Question: Why would the 5d orbital collapse between Cs and La?

Going from Cs (Z = 55) to Ba (Z = 56) and La (Z = 57) adds one proton and one electron at each step, so Z changes by about 1.8 per cent each time. I would expect the mean radius ⟨r⟩ of the 5d orbital and the d quantum defect to drift just as gently. How can so small a change produce an "orbital collapse", and how far off is the smooth estimate?

Answer

The smooth estimate is wrong. I will first carry it through in a model where it can be checked, and then repair it.

The model

Use atomic units (bohr, hartree) and leave out spin and relativity. One electron with radial function u(r) moves in

V_eff = −Z_eff(r)/r + l(l+1)/(2r²),

where the screened charge Z_eff falls from Z at the nucleus to z outside the core. Here l = 2 and z = 1. Put the other Z − 1 electrons on a thin spherical shell of assumed radius R = 0.87 bohr, the same for all three atoms and chosen so that the collapse falls among them. Then

V_eff = 3/r² − Z/r + (Z − 1)/R for r < R,
V_eff = 3/r² − 1/r for r > R.   (1)

All numbers below belong to this model. The element names label values of Z, which may also be varied continuously.

The level nd has n − 3 radial nodes. Write its energy as E = −1/(2ν²) and its quantum defect as μ = n − ν. In WKB integrals the radial momentum p is taken with the Langer replacement l(l+1) → (l + 1/2)². Inside the shell,

p² = −κ² + 2Z/r − 25/(4r²), with κ² = 2(Z − 1)/R − 2E.

For the levels considered, both zeros of this expression lie inside R, and the action between them is

S_in = ∫p dr = π(Z/κ − 5/2).   (2)

The attempt (wrong)

"The defect must drift smoothly with Z. The core adds the phase S_in to a hydrogenic wave, and each π of phase adds one to the defect, so

μ = S_in/π = Z/κ − 5/2.   (3, wrong)

Solve this together with ν = n − μ, and take the hydrogenic mean radius ⟨r⟩ = (3ν² − 6)/2. For Cs, Ba and La the 5d radii are 6.88, 6.55 and 6.22 bohr, and the 6d defects are 2.43, 2.48 and 2.52. Nothing collapses."

The symptom

Continue the first line of (1) to all r. Beyond R it exceeds the true potential by (Z − 1)(1/R − 1/r), which is positive. By the min–max principle, each d level of (1) therefore lies at or below the corresponding level of this shifted Coulomb potential:

E(5d) ≤ −Z²/50 + (Z − 1)/R.   (4)

For La this requires E(5d) ≤ −0.612 hartree. The attempt gives −0.0813 hartree, which violates the bound.

The faulty line

It is (3). The action S_in does vary slowly with Z, but (3) passes it on to the outer wave as though no barrier lay between them.

Outside the core, V_eff = −z/r + l(l+1)/(2r²) has a minimum at r = l(l+1)/z, of depth z²/[2l(l+1)]. Here that is an outer well at 6 bohr, of depth 1/12 hartree. A positive barrier needs 2rZ_eff(r) < l(l+1). Since Z_eff ≥ z, it must lie at r < l(l+1)/(2z), here r < 3. The shell lies in that range, and V_eff peaks there at 2.81 hartree. There are two wells, and the wave has to be joined across the barrier.

The mended derivation

Let θ = ∫|p| dr across the barrier, and let w be the same integral from its inner edge to r. Assume exp(−2θ) ≪ 1 and treat the potential as linear near each turning point. The WKB connection formulas continue the regular inner solution into the barrier as

u ∝ [(1/2) sin S_in exp(−w) + cos S_in exp(w)]/√|p|.

The solution that decays at infinity has the same form, with w replaced by θ − w and S_in by the outer-well action S_out = π(ν − 5/2). The two are proportional when cot S_out = (1/4) exp(−2θ) tan S_in. Since ν = n − μ gives cot S_out = tan πμ,

tan πμ = (1/4) exp(−2θ) tan S_in.   (5)

Line (3) amounts to replacing the prefactor in (5) by 1. At the crossing found below, θ = 2.47 and the prefactor is 0.0018. So μ stays close to an integer until S_in nears an odd multiple of π/2, and then climbs by one. The straight line of the attempt becomes a staircase.

An orbital collapses when S_in reaches such a value at the energy of the lowest outer level, E_out = −1/18. For a nodeless orbital that value is π/2. Here the inner well already holds 3d and 4d, so 5d needs S_in = 5π/2. By (2), this action belongs to an inner level at

E_in = −Z²/50 + (Z − 1)/R.

It crosses E_out at Z = 56.5, falling by 1.11 hartree per unit of Z.

Expand cot S_in about E_in and tan πμ about E_out, holding θ fixed. With τ = dS/dE, so that τ_in = 125π/Z² and τ_out = 27π, equation (5) becomes

(E − E_in)(E − E_out) = exp(−2θ)/(4τ_in τ_out).

This is an avoided crossing with minimum gap exp(−θ)/√(τ_in τ_out). Its lower branch, the 5d level, changes from an outer-well state into an inner-well state, and its upper branch takes over the outer well.

The expansion requires a gap small against the spacing of the outer levels. Here it gives 0.026 hartree against a spacing of 0.024 hartree, so for numbers I solve the radial equation of (1) directly, without WKB. In terms of the confluent hypergeometric functions M and U,

u ∝ r³ exp(−κr) M(3 − Z/κ, 6, 2κr) for r < R,
u ∝ r³ exp(−r/ν) U(3 − ν, 6, 2r/ν) for r > R.

Continuity of u′/u at R fixes the levels, and ⟨r⟩ = ∫r u² dr / ∫u² dr.

The size of the error

Each entry gives the wrong value, then the value from this matching.

5d energy (hartree)
Cs: −0.0759 → −0.0566
Ba: −0.0786 → −0.638
La: −0.0813 → −1.50

5d mean radius (bohr)
Cs: 6.88 → 10.0
Ba: 6.55 → 0.778
La: 6.22 → 0.699

6d quantum defect
Cs: 2.435 → 2.051
Ba: 2.479 → 2.994
La: 2.522 → 2.997

The 6d defect passes 5/2 at Z = 55.15, which is 1.4 units below the WKB crossing and lies between Cs and Ba. It rises from 9/4 to 11/4 within ΔZ = 0.057. The dependence on Z is continuous, but the step is narrower than the distance between two elements.

This step in the 6d defect is plotted against Z for R = 0.87 bohr, with the direct matching as points and the smooth estimate (3) as a nearly flat line. Equation (5), with θ held at 2.47, gives a sharp rise by one near the WKB crossing at Z = 56.5. The points rise by about as much, but around Z = 55.15, so WKB with the barrier gets the height of the step right and places it one element too late.

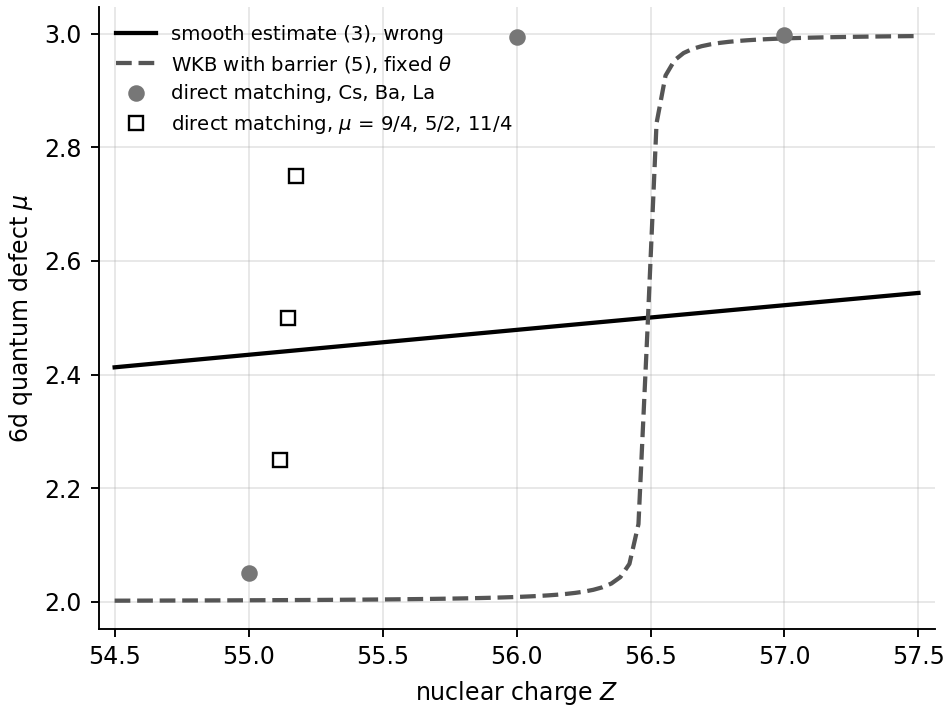

From Cs to Ba the defect thus jumps by 0.94, about one, where the attempt gave 0.044. The 6d level of Ba, with ν = 3.01, takes the place of the 5d level of Cs, with ν = 2.97. The jump by one describes the levels that remain in the outer well. The collapsed 5d level leaves that series, and its own 5 − ν goes from 2.03 to 4.11.

Over the same step the 5d radius shrinks by a factor of 13, where the attempt gave a decrease of 4.9 per cent. The smooth estimate makes the orbital too large by a factor of 8.4 in Ba and 8.9 in La, and its binding energy too small by factors of 8.1 and 18.